# Exact k-sampling and the overlap error of a filled vacancy band

A supercell repeats a point defect, and the orbitals of neighbouring copies overlap. For a filled defect band, the resulting energy error is of order $e^{-2\kappa L}$, up to algebraic prefactors, where $L$ is the shortest distance between copies and $\kappa$ the decay constant of the orbital. This order is derived below by averaging the band energy over the whole Brillouin zone. That average is then replaced by a finite k-mesh for a neutral oxygen vacancy in ZnO, whose $a_1$ level holds two electrons.

## Where the zone average enters

Take a fixed one-electron Hamiltonian and one real, normalised $s$-like orbital per supercell. Let $\mathbf R$ run over the nonzero supercell lattice vectors, with $R=|\mathbf R|$. The overlaps are $s_R$, the Hamiltonian elements between copies are $h_R$, and the diagonal element is $E_0$. With $h(\mathbf k)=\sum_{\mathbf R}h_R e^{i\mathbf k\cdot\mathbf R}$ and $s(\mathbf k)$ defined in the same way, the band is

$$E(\mathbf k)=\frac{E_0+h(\mathbf k)}{1+s(\mathbf k)}=E_0+\frac{t(\mathbf k)}{1+s(\mathbf k)},\qquad t_R=h_R-E_0s_R .$$

Expanding in the overlap gives

$$E(\mathbf k)-E_0=t(\mathbf k)-t(\mathbf k)\,s(\mathbf k)+\dots$$

Over the full zone, $e^{i\mathbf k\cdot\mathbf R}$ averages to zero for every $\mathbf R\neq0$. The first-order term therefore vanishes. In the second-order term the pairs $\mathbf R,-\mathbf R$ survive:

$$\langle E\rangle_{\rm zone}-E_0=-\sum_{\mathbf R}s_R\,(h_R-E_0s_R)+\dots$$

Both factors decay as $e^{-\kappa R}$, hence the order $e^{-2\kappa L}$. In a partly filled band occupied from the bottom, the average covers the states of lowest energy. To first order their mean $t(\mathbf k)$ lies below the zone mean of zero, so an error of order $e^{-\kappa L}$ remains.

## What a finite mesh does

Use a Γ-centred $N\times N\times N$ mesh. The mesh average of $e^{i\mathbf k\cdot\mathbf R}$ is 1 if $\mathbf R$ is $N$ times a lattice vector, and 0 otherwise. Terms that the full zone removes can now survive.

A product of several $t_R$ and $s_R$ factors carries the phase of the summed vector $\mathbf R_1+\mathbf R_2+\dots$. The mesh adds a false contribution when this sum is a nonzero vector of the $N$-fold lattice. Its length is then at least $NL$, and by the triangle inequality $R_1+R_2+\dots\ge NL$. Each false term therefore contains a factor no larger than $e^{-N\kappa L}$. Three cases follow:

- **$N=1$ (Γ only):** the correction is of order $e^{-\kappa L}$, the order of a partly filled band.
- **$N=2$:** the correction has the same order as the overlap error itself.
- **$N\ge3$:** the correction is of higher order, and the $e^{-2\kappa L}$ term is left intact.

The case $N=2$ needs the prefactors, and these need a model orbital.

## Prefactors from a short-range well

Model each vacancy as a zero-range well that binds an electron of mass $m$ at depth $\varepsilon_b$ below the conduction band edge, in an isotropic parabolic band:

$$\varphi(r)=\sqrt{\frac{\kappa}{2\pi}}\;\frac{e^{-\kappa r}}{r},\qquad \kappa=\frac{\sqrt{2m\varepsilon_b}}{\hbar}.$$

In prolate spheroidal coordinates the factor $1/(r_1r_2)$ of the overlap integral cancels against the volume element, which leaves

$$s_R=\kappa R\int_1^\infty e^{-\kappa R\xi}\,d\xi=e^{-\kappa R}.$$

For $h_R$, keep the wells at the two sites involved. For $E_0$, keep the orbital's own well, so that $E_0=-\varepsilon_b$; any size dependence of $E_0$ itself is outside this model. Then $t_R$ is the matrix element of the well at the origin between the two orbitals. Since $(\kappa^2-\nabla^2)\,e^{-\kappa r}/r=4\pi\delta(\mathbf r)$, the well acts on its own orbital as a point source, and

$$t_R=-\frac{\hbar^2\kappa}{m}\,\frac{e^{-\kappa R}}{R}=-2\varepsilon_b\,\frac{e^{-\kappa R}}{\kappa R}.$$

At twice the distance this gives $t_{2R}=\tfrac12\,t_Rs_R$.

Now take a hexagonal supercell whose shortest lattice vectors are the six in-plane ones of length $L$. The full zone gives $-6\,t_Ls_L$ per electron at leading order. The $N=2$ mesh changes this in two ways:

1. The first-order terms at distance $2L$ survive and add $6\,t_{2L}=3\,t_Ls_L$.
2. In the second-order term, $\mathbf R$ pairs with $+\mathbf R$ as well as with $-\mathbf R$, because $2\mathbf R$ belongs to the two-fold lattice. The term doubles to $-12\,t_Ls_L$.

The sum is $-9\,t_Ls_L$. The mesh correction is therefore $-3\,t_Ls_L$, half of the overlap error it was meant to resolve.

## Size for the ZnO vacancy

The compiled lattice constants are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). A $4\times4\times3$ supercell of the wurtzite cell then has $L=4a=$ 13.0 Å in the plane and a period of 15.6 Å along the axis.

The electron mass is 0.24 $m_e$ (compiled by Karazhanov, 2005). The level depth is an assumed model parameter, $\varepsilon_b=$ 2.5 eV, which lies within the gap of 3.44 eV (compiled by Miglio, 2020). These inputs give $\kappa=$ 0.397 Å⁻¹, $\kappa L=$ 5.16 and $s_L=$ 0.00575.

The table lists the leading-order terms for both electrons of one vacancy; the $2\times2\times2$ row includes the first-order terms from the copies at distance $2L$. The energies belong to the model, not to the material.

| Sampling | Band energy minus $2E_0$ | Value (meV) | Leading mesh correction (meV) |
|---|---|---|---|
| Full zone | $-12\,t_Ls_L$ | 0.384 | 0 |
| Γ only | $12\,t_L$ | −66.9 | −66.9 |
| $2\times2\times2$ | $-18\,t_Ls_L$ | 0.576 | 0.192 |

At Γ the sign is reversed, and the magnitude exceeds the full-zone value by the factor $1/s_L=$ 174. The Γ point is the bottom of this band, because every $t_R$ is negative and all phases there equal one; sampling it alone places both electrons at the bottom.

The more distant copies can be included by evaluating $E(\mathbf k)$ at the mesh points, with lattice sums over every vector up to three supercell lengths in each direction. The result is −76.1 meV for Γ only and 0.611 meV for $2\times2\times2$. The overlap sum at Γ is $s(0)=$ 0.0437. Since all $s_R$ are positive, $|s(\mathbf k)|\le s(0)<1$ throughout the zone, and the expansion in the overlap converges.

## Consequence for a convergence study

Under these premises, what a size series measures depends on the mesh:

- With Γ only, a size series follows $e^{-\kappa L}/(\kappa L)$ at leading order. It measures the sampling error, even though the band is filled.
- With $N=2$, the series shows the exponent $2\kappa$ expected for a filled band, but its prefactor is too large by $3/2$.
- With $N\ge3$, the leading term is the true overlap error. A denser mesh leaves that term unchanged; a larger $L$ reduces it.

The distance $L$ is varied at fixed $\varepsilon_b=$ 2.5 eV and $m=$ 0.24 $m_e$, and the plot shows the magnitude of the leading-order band energy relative to $2E_0$, for both electrons and the six in-plane neighbours. The Γ-only curve lies highest and falls with about half the logarithmic slope of the other two. The $N=2$ curve keeps a constant ratio of 3/2 to the full-zone curve, so the slope alone does not reveal its sampling error.

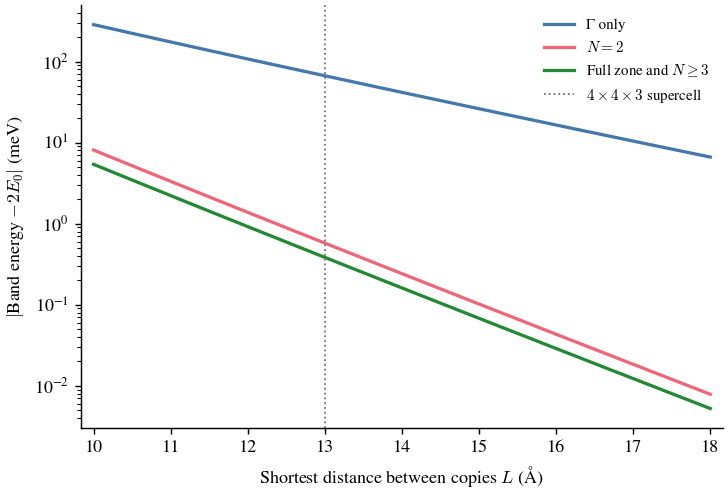

